# Edge shear stress in a bonded strip: the assumption that the adherends do not shear

## Statement

A strip $-L\le x\le L$ consists of adherend 1 (thickness $h_1$), a bonding layer (thickness $t$, shear modulus $G$) and adherend 2 (thickness $h_2$). The free thermal strains of the adherends differ by $e=(\alpha_2-\alpha_1)\Delta T$. Forces, moments and compliances refer to unit strip width. With axial moduli $E_i$, define

$$D_i=\frac{E_ih_i^3}{12},\qquad d=\frac{h_1+h_2}{2}+t,\qquad C=\frac{1}{E_1h_1}+\frac{1}{E_2h_2}+\frac{d^2}{D_1+D_2}.$$

If the adherends are rigid in shear, the magnitude of the edge shear stress is

$$\tau_0=\frac{G\,|e|\tanh(k_0L)}{t\,k_0},\qquad k_0^2=\frac{GC}{t}.$$

Let the adherends now have finite shear moduli $G_1$ and $G_2$. The first correction is governed by the ratio of their shear compliance to that of the layer:

$$\rho=\frac{G}{t}\sum_{i=1}^{2}\frac{q_ih_i}{G_i},\qquad q_i=\frac13-b_i+\frac65b_i^2,\qquad b_i=\frac{D_i}{D_1+D_2}\,\frac{d}{h_i}.$$

To first order in $\rho$,

$$\boxed{\frac{\tau-\tau_0}{\tau_0}=-\frac{\rho}{2}\left[1+\frac{2k_0L}{\sinh(2k_0L)}\right]}$$

For $k_0L\gg1$ the right side tends to $-\rho/2$, and for $k_0L\ll1$ it tends to $-\rho$.

**Premises, kept before and after the correction**

- All three parts are linearly elastic, and there is no stress across the strip width.
- The layer carries shear but no axial stress.
- Axial stress is linear through each adherend, and the bending moments are shared in proportion to $D_i$.
- Normal stress in the thickness direction contributes no energy, either by itself or through coupling to the axial stress.
- The end faces carry no axial stress. Each keeps a uniform deflection and may carry shear traction of zero resultant.

## Size for silicon on sapphire with an aluminium film

The model strip has 3 µm of silicon, 2 µm of aluminium and 10 µm of sapphire, with $L=$ 50 µm. The misfit strain is assumed to be $|e|=$ 0.0001.

The cube axes of silicon and aluminium lie along the strip axes, and the sapphire $c$ axis lies along $x$. Inverting the stiffness matrices gives the moduli for uniaxial stress:

$$E_1=\frac{(C_{11}-C_{12})(C_{11}+2C_{12})}{C_{11}+C_{12}},\qquad E_2=C_{33}-\frac{2C_{13}^2}{C_{11}+C_{12}}.$$

The first expression uses the silicon constants, the second those of sapphire. The shear moduli are the respective $C_{44}$. For sapphire this rests on the assumption $C_{14}=0$; its $E_2$ does not depend on $C_{14}$.

| Compiled constant | Value (GPa) | Source |
|---|---:|---|
| Si $C_{11}$ | 165.64 | Oses 2018 |
| Si $C_{12}$ | 63.94 | Oses 2018 |
| Si $C_{44}$ | 79.51 | Oses 2018 |
| Sapphire $C_{11}$ | 497.4 | Liu 2023 |
| Sapphire $C_{12}$ | 162.8 | Oses 2018 |
| Sapphire $C_{13}$ | 116 | Oses 2018 |
| Sapphire $C_{33}$ | 500.9 | Oses 2018 |
| Sapphire $C_{44}$ | 146.8 | Oses 2018 |
| Al $C_{44}$ | 28.34 | Blaschke |

These inputs give $E_1=$ 130 GPa and $E_2=$ 460 GPa. The two adherends contribute to $\rho$ as follows.

| Adherend | $b_i$ | $q_i$ | Contribution to $\rho$ |
|---|---:|---:|---:|
| Silicon | 0.0215 | 0.312 | 0.167 |
| Sapphire | 0.844 | 0.344 | 0.332 |

Their sum is $\rho=$ 0.499. The uncorrected decay length is $1/k_0=$ 3.90 µm, and the length-dependent term in the bracket is less than one thousandth.

| Model | Edge shear stress (MPa) | Change |
|---|---:|---:|
| Adherends rigid in shear | 5.52 | reference |
| First correction | 4.14 | −24.9 % |
| Full dependence on $\rho$ | 4.51 | −18.3 % |

The last row uses the closed form derived below. The first correction overstates the reduction in this strip. The relative changes do not depend on the assumed misfit strain, because each stress is proportional to $|e|$.

The first correction and the full dependence on $\rho$ are compared as curves of $\tau/\tau_0$ against $\rho$, with $k_0L$ held at the strip's value of 12.8. They share a tangent at $\rho=0$, and the first correction falls increasingly below the full result as $\rho$ grows. At the marked $\rho=$ 0.499 of the model strip, the ratios are 0.751 and 0.817, respectively.

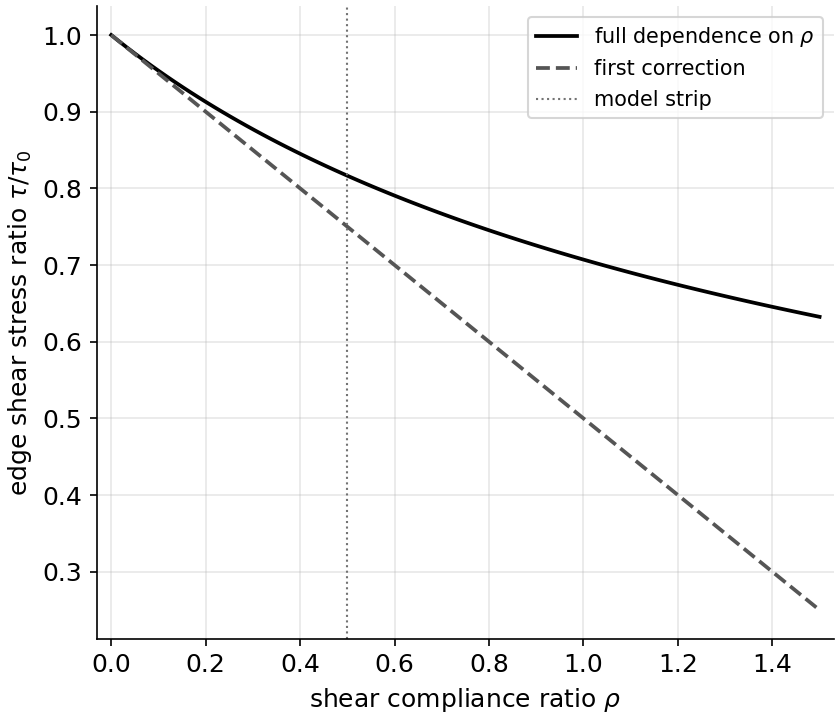

## Proof

### 1. Stress in the adherends

Let $F(x)$ be the axial force in adherend 1, positive in tension. Force balance gives $-F$ in adherend 2. The two forces act at mid-planes a distance $d$ apart, so moment balance requires $M_1+M_2=-Fd$, with moments taken about each mid-plane and the thickness coordinate pointing from adherend 2 to adherend 1. The sharing premise gives

$$M_i=-\frac{D_i}{D_1+D_2}Fd.$$

Let $s$ run from 0 at the free face to 1 at the bonded face of either adherend. The axial stress is then

$$\sigma_i=\pm\frac{F}{h_i}\left[1-6b_i(1-2s)\right],$$

with the upper sign for adherend 1. Axial equilibrium and a traction-free outer face give the shear stress

$$\tau_i(s)=F'\left[s-6b_i(s-s^2)\right].$$

At $s=1$ this equals $F'$ in both adherends, and the layer carries the uniform shear stress $F'$. The shear resultant of the whole section is

$$F'\left[h_1\left(\tfrac12-b_1\right)+h_2\left(\tfrac12-b_2\right)+t\right]=0,$$

as the end-face premise requires.

### 2. Where the assumption enters

Integrating the squared axial stress over both thicknesses gives the energy $CF^2/2$ per unit length. The shear energy of adherend $i$ contains

$$\int_0^1\left[s-6b_i(s-s^2)\right]^2ds=\frac13-b_i+\frac65b_i^2=q_i.$$

The complementary energy, including the thermal strains, is therefore

$$U=\int_{-L}^{L}\left[\frac{C F^2}{2}+\frac{P F'^2}{2}-eF\right]dx,\qquad P=\frac tG+\sum_{i=1}^{2}\frac{q_ih_i}{G_i}=\frac tG(1+\rho).$$

The assumption enters through $P$. Adherends rigid in shear have $G_1,G_2\to\infty$, which leaves $P=t/G$: all the shear compliance is then assigned to the bonding layer.

### 3. Edge stress

By the theorem of minimum complementary energy, applied within this family of stress fields, $U$ is stationary with $F(\pm L)=0$. Hence

$$PF''=CF-e,\qquad F=\frac eC\left[1-\frac{\cosh(kx)}{\cosh(kL)}\right],\qquad k^2=\frac CP.$$

The magnitude of $F'$ at the edge is

$$\tau=\frac{|e|\tanh(kL)}{Pk}.$$

Setting $P=t/G$ gives $\tau_0$. For finite $G_i$, $k=k_0/\sqrt{1+\rho}$ and

$$\frac{\tau}{\tau_0}=\frac{1}{\sqrt{1+\rho}}\,\frac{\tanh\left(k_0L/\sqrt{1+\rho}\right)}{\tanh(k_0L)}.$$

The derivative of this ratio at $\rho=0$ is

$$-\frac12\left[1+\frac{2k_0L}{\sinh(2k_0L)}\right],$$

which proves the boxed result.

### 4. Sign and lower bound

Completing the square gives

$$q_i=\frac65\left(b_i-\frac5{12}\right)^2+\frac18\ge\frac18.$$

Thus $\rho$ is positive, and adherend shear lowers the edge stress under the stated premises. The same inequality gives a bound that needs no bending calculation:

$$\rho\ge\frac{G}{8t}\left(\frac{h_1}{G_1}+\frac{h_2}{G_2}\right).$$

At fixed adherend thicknesses and moduli, this lower bound grows as $1/t$ when the bonding layer is thinned. For the model strip the bound is 0.187.